# Coherent growth of flip errors in an echoed CZ

## Premises and conventions

I take two electron spins with Zeeman splittings $E_1$ and $E_2$, each with Hamiltonian $E_i\sigma_{z,i}/2$, so that $\uparrow$ is the state of higher Zeeman energy for $E_i>0$. I label them so that $D=E_1-E_2>0$. The exchange term is $J\,\mathbf S_1\cdot\mathbf S_2$ with $\mathbf S_i=\boldsymbol\sigma_i/2$ and $J>0$. Both $J$ and $D$ are energies.

I describe both spins in one common frame, rotating about $z$ at angular frequency $\omega_f$. The exchange term commutes with the total $z$ spin, so this frame change leaves it as it is. With $\varepsilon=(E_1+E_2)/2-\hbar\omega_f$ the Hamiltonian of a segment is

$$
H=\frac{\varepsilon}{2}(\sigma_{z1}+\sigma_{z2})+\frac D4(\sigma_{z1}-\sigma_{z2})+\frac J4\left(\sigma_{x1}\sigma_{x2}+\sigma_{y1}\sigma_{y2}+\sigma_{z1}\sigma_{z2}\right).
$$

My remaining premises are:

- **Square segments.** $J$, $D$ and $\varepsilon$ are constant during a segment of duration $t$. The two segments are identical, each with $U=e^{-iHt/\hbar}$.
- **Ideal pulses.** The $\pi$ pulses are instantaneous. Up to a global phase, a pulse on spin $i$ about the equatorial axis at azimuth $\phi_i$ is $\sigma_{\phi_i}=\cos\phi_i\,\sigma_x+\sin\phi_i\,\sigma_y$.
- **Closed evolution.** Nothing else acts on the spins.

The pulse pair is $P=\sigma_{\phi_1}\otimes\sigma_{\phi_2}$, with $P^2=1$. Its relative azimuth in the common frame is $\delta=\phi_1-\phi_2$. I close the sequence with a second copy of $P$, so the complete block, read from right to left, is

$$
V=P\,U\,P\,U .
$$

I write $|A\rangle=|\uparrow\downarrow\rangle$ and $|B\rangle=|\downarrow\uparrow\rangle$. The exchange error of the block is the probability that an antiparallel input comes out exchanged:

$$
Q=|\langle B|V|A\rangle|^2 .
$$

The closing pair serves to return the spins to their original labels. If I leave it out, the ideal block exchanges $A$ and $B$, and $Q$ is the probability that this exchange fails.

## What the echo does in the Ising limit

The Ising limit means that I drop the flip-flop part $\sigma_{x1}\sigma_{x2}+\sigma_{y1}\sigma_{y2}$. The remaining terms commute with one another. Each pulse reverses its own $\sigma_z$, so

$$
P\sigma_{zi}P=-\sigma_{zi},\qquad P\sigma_{z1}\sigma_{z2}P=\sigma_{z1}\sigma_{z2}.
$$

The second segment, enclosed by pulses, therefore carries the opposite sign of $\varepsilon$ and $D$ but the same sign of $J$. Multiplying the two exponentials gives

$$
V_{\text{Ising}}=\exp\!\left(-\frac{iJt}{2\hbar}\,\sigma_{z1}\sigma_{z2}\right).
$$

The local $z$-phases have cancelled. For a CZ I need the exponent to be $-i\pi\sigma_{z1}\sigma_{z2}/4$, hence

$$
t=\frac{h}{4J}.
$$

To confirm that this is a CZ up to fixed local rotations, I use

$$
e^{-i\pi/4}\,e^{-i\pi\sigma_{z1}\sigma_{z2}/4}\,e^{i\pi(\sigma_{z1}+\sigma_{z2})/4}=\mathrm{diag}(1,1,1,-1).
$$

On $|\uparrow\uparrow\rangle$ the three phases are $-\pi/4$, $-\pi/4$ and $+\pi/2$, which sum to zero. On an antiparallel state they are $-\pi/4$, $+\pi/4$ and zero, which also sum to zero. On $|\downarrow\downarrow\rangle$ they are $-\pi/4$, $-\pi/4$ and $-\pi/2$, which sum to $-\pi$.

## One segment with the flip-flop term restored

Now I keep all of $H$. It conserves the total $z$ spin, so $A$ and $B$ form a closed two-state problem. The $\varepsilon$ term vanishes there, $\sigma_{z1}\sigma_{z2}=-1$, and the two transverse products each map $A$ to $B$ with coefficient one. With Pauli matrices $\tau$ in the ordered basis $(A,B)$,

$$
H_{AB}=-\frac J4+\frac12\left(D\tau_z+J\tau_x\right).
$$

The cross terms in the square of the bracket cancel because $\tau_x$ and $\tau_z$ anticommute:

$$
(D\tau_z+J\tau_x)^2=D^2+J^2\equiv W^2 .
$$

The exponential series then separates into its even and odd powers. With $\theta=Wt/(2\hbar)$,

$$
U_{AB}=e^{iJt/(4\hbar)}\left[\cos\theta-i\,\frac{D\tau_z+J\tau_x}{W}\sin\theta\right]
=e^{iJt/(4\hbar)}\begin{pmatrix}u&v\\ v&u^*\end{pmatrix},
$$

where

$$
u=\cos\theta-i\frac DW\sin\theta,\qquad v=-i\frac JW\sin\theta .
$$

The probability that one segment exchanges the antiparallel spins is

$$
p=|v|^2=\left(\frac JW\right)^2\sin^2\!\left(\frac{Wt}{2\hbar}\right).
$$

Unitarity gives $|u|^2=1-p$. Since $v$ is purely imaginary, $v^2=-p$. I need both relations below.

## What the pulses do to the second segment

From $\sigma_\phi|\uparrow\rangle=e^{i\phi}|\downarrow\rangle$ and $\sigma_\phi|\downarrow\rangle=e^{-i\phi}|\uparrow\rangle$ I get

$$
P|A\rangle=e^{i\delta}|B\rangle,\qquad P|B\rangle=e^{-i\delta}|A\rangle .
$$

The pulses exchange the two states, and the phase of that exchange depends on the relative azimuth. Let $\tilde U=PUP$ be the enclosed second segment. Leaving out the common factor $e^{iJt/(4\hbar)}$, its matrix elements are

$$
\tilde U_{AA}=u^*,\qquad \tilde U_{BB}=u,\qquad
\tilde U_{BA}=e^{2i\delta}v,\qquad \tilde U_{AB}=e^{-2i\delta}v .
$$

For instance, $\langle B|P=e^{i\delta}\langle A|$ follows from the adjoint of $P|B\rangle$. Hence $\langle B|PUP|A\rangle=e^{i\delta}\langle A|U|B\rangle e^{i\delta}$, which is the third element.

## Adding the two paths

An input $A$ can arrive at $B$ in two ways:

1. It stays in $A$ during the first segment and flips during the second, with amplitude $\tilde U_{BA}\,u=e^{2i\delta}uv$.
2. It flips during the first segment and stays in $B$ during the second, with amplitude $\tilde U_{BB}\,v=uv$.

The two paths end in the same state, and no record distinguishes them, so their amplitudes add:

$$
\langle B|V|A\rangle=e^{iJt/(2\hbar)}\,uv\left(1+e^{2i\delta}\right).
$$

With $|1+e^{2i\delta}|^2=4\cos^2\delta$ the exchange error becomes

$$
\boxed{\,Q=4p(1-p)\cos^2\delta\,}
$$

No expansion in $J/D$ has entered. For pulses about a common axis, $\delta=0$, and

$$
\boxed{\,Q=4p(1-p)\,}
$$

This is the coherent growth. If the phase between $A$ and $B$ were erased between the segments, I would add probabilities instead of amplitudes. The two paths would then contribute $p(1-p)$ each, with sum $2p(1-p)$. For a common axis the coherent error is exactly twice this sum.

It is also useful to compare with two segments without pulses. There the second path has the factor $u^*$ in place of $u$, so the amplitude is proportional to $v(u+u^*)=2v\cos\theta$ and the error is $4p\cos^2\theta$. The difference from the common-axis echo is

$$
4p(1-p)-4p\cos^2\theta=4p\,\frac{D^2}{W^2}\sin^2\theta=4p^2\frac{D^2}{J^2}\ge0 .
$$

The common-axis echo thus removes the local phases without lowering the flip probability below that of the plain double segment.

## The phases that remain

The diagonal elements follow from the same path count. An input $A$ returns to $A$ by staying twice or by flipping twice:

$$
\langle A|V|A\rangle=e^{iJt/(2\hbar)}\left(|u|^2+e^{-2i\delta}v^2\right)=e^{iJt/(2\hbar)}\left(1-p-p\,e^{-2i\delta}\right).
$$

For $B$ the bracket is replaced by its complex conjugate. Each parallel state acquires $e^{-iJt/(2\hbar)}$, because the pulses exchange $\uparrow\uparrow$ with $\downarrow\downarrow$ and the $\varepsilon$ phases cancel. The conditional phase, defined as the argument of

$$
V_{\uparrow\uparrow}V_{\downarrow\downarrow}V_{AA}^*V_{BB}^* ,
$$

is therefore $-2Jt/\hbar$ modulo $2\pi$ whenever the diagonal elements are nonzero. At $t=h/(4J)$ it equals $-\pi$, as in the Ising limit.

Two choices of relative axis stand out:

- **Common axis, $\delta=0$.** The bracket is $1-2p$. For $D>J$ I have $p\le J^2/W^2<1/2$, so the bracket is positive and adds no local phase. The flip error is $4p(1-p)$.
- **Perpendicular axes, $\delta=\pi/2$.** The bracket is $1$ and $Q=0$. The block equals $V_{\text{Ising}}$ for every ratio $J/D$ within my premises. The two flip paths cancel because $P$ reverses the sign of the flip-flop term while keeping the sign of the Ising term.

## Which azimuth the pulse source sets

The angle $\delta$ belongs to the common frame. Suppose instead that each spin has its own source, running at that spin's resonance $E_i/\hbar$, with all frames aligned at the start of the block. A programmed azimuth $\phi_i^{(0)}$ then appears in the common frame at time $t$ as

$$
\phi_i=\phi_i^{(0)}+\left(\frac{E_i}{\hbar}-\omega_f\right)t .
$$

Subtracting the two azimuths gives

$$
\delta=\delta^{(0)}+\frac{Dt}{\hbar}.
$$

Equal programmed phases therefore give $Q=4p(1-p)\cos^2(Dt/\hbar)$. The closing pair may have another relative azimuth without changing $Q$: replacing it by $P'$ multiplies the block by $P'P$, which is diagonal in the basis states and changes phases alone.

## Removing the flip by timing

With a common axis I can still remove the error through $p$. Inserting $t=h/(4J)$ gives $\theta=\pi W/(4J)$. The flip vanishes when $\theta=n\pi$ with a positive integer $n$, that is, when $W=4nJ$. Squaring and using $W^2=J^2+D^2$ gives

$$
J_n=\frac{D}{\sqrt{16n^2-1}} .
$$

At these values each segment completes $n$ full cycles in the antiparallel subspace and takes the time that the conditional phase requires.

If the timing is not controlled, I can bound the error. For $D>J$ the probability $p$ stays below $1/2$, where $4p(1-p)$ increases with $p$. Its largest value is reached at $p=J^2/W^2$:

$$
Q\le\frac{4J^2D^2}{W^4}.
$$

## Growth over repeated blocks

I now repeat $N$ identical common-axis blocks, with the same pulse axes in the common frame. For $0<p<1$ I define $\chi=2\arcsin\sqrt p$, so that $\cos\chi=1-2p$ and $\sin\chi=2\sqrt{p(1-p)}$. In the antiparallel subspace,

$$
V_{AB}=e^{iJt/(2\hbar)}\left(\cos\chi+M\sin\chi\right),\qquad
M=\frac{2}{\sin\chi}\begin{pmatrix}0&u^*v\\uv&0\end{pmatrix},
$$

where $V_{AB}$ denotes the two-by-two block on $(A,B)$. The square of $M$ is

$$
M^2=\frac{4|u|^2v^2}{\sin^2\chi}=-1 .
$$

So $M$ multiplies like the imaginary unit, and the $N$th power contains $\cos N\chi+M\sin N\chi$. Because $|M_{BA}|=1$,

$$
Q_N=\sin^2\!\left(2N\arcsin\sqrt p\right).
$$

For $N=1$ this returns $4p(1-p)$. For $N\chi\ll1$ it grows as $4N^2p$.

If coherence between $A$ and $B$ were erased after every block, the exchanged probability $q_N$ would obey $q_{N+1}=q_N(1-Q)+(1-q_N)Q$. This makes $1-2q_N$ shrink by the factor $1-2Q$ per block. From $q_0=0$ I get $q_N=[1-(1-2Q)^N]/2$, which starts linearly in $N$.

## Numerical illustration: a $^{31}$P donor pair

I treat the two donor electrons as the model spins above, with their nuclear spins held static so that the nuclei enter through $E_1$ and $E_2$. The given conditions are $J/h=$ 10 MHz and $D/h=$ 117 MHz. The pulses share an axis in the common frame.

The CZ condition fixes the segment duration at $t=$ 25 ns, so the two segments together take 50 ns. The antiparallel splitting is $W/h=$ 117.4 MHz. The flip probabilities are:

| Quantity | Value |
|---|---|
| One segment, $p$ | 2.92 × 10⁻⁴ |
| Echoed pair, common axis, $4p(1-p)$ | 0.00117 |
| Two segments with coherence erased between them, $2p(1-p)$ | 5.84 × 10⁻⁴ |
| Bound at unfavourable timing, $4J^2D^2/W^4$ | 0.0288 |
| Equal programmed phases in the two resonance frames | 9.28 × 10⁻⁴ |
| 10 coherent common-axis blocks, $Q_N$ | 0.112 |
| 10 blocks with coherence erased after each, $q_N$ | 0.0116 |

The ratio $W/(4J)$ is 2.94, whose nearest integer is $n=3$. Retuning the exchange to $J_3/h=$ 9.784 MHz and the segment to 25.55 ns makes $p$, and with it the common-axis exchange error, vanish in this model.

The exchange coupling $J/h$ is varied at fixed $D/h=$ 117 MHz, with the segment duration following $t=h/(4J)$, and the exchange probability is plotted for the common-axis echo and for two segments with coherence erased between them. Both vanish at $J_3/h=$ 9.78 MHz, $J_2/h=$ 14.7 MHz and $J_1/h=$ 30.2 MHz. Between these zeros the coherent error is twice the erased one and rises until it touches the bound, which grows with $J$ over the range shown.

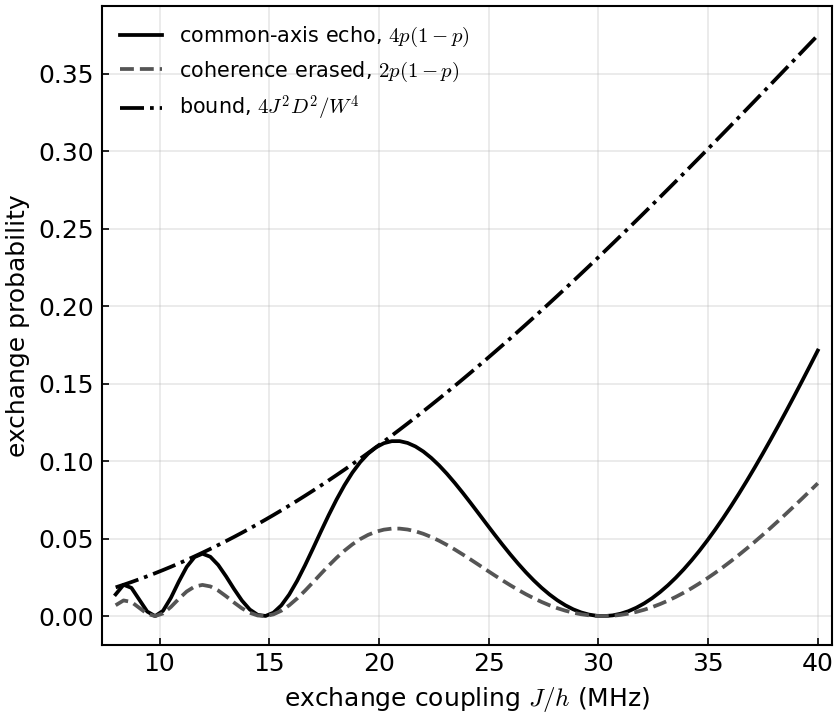

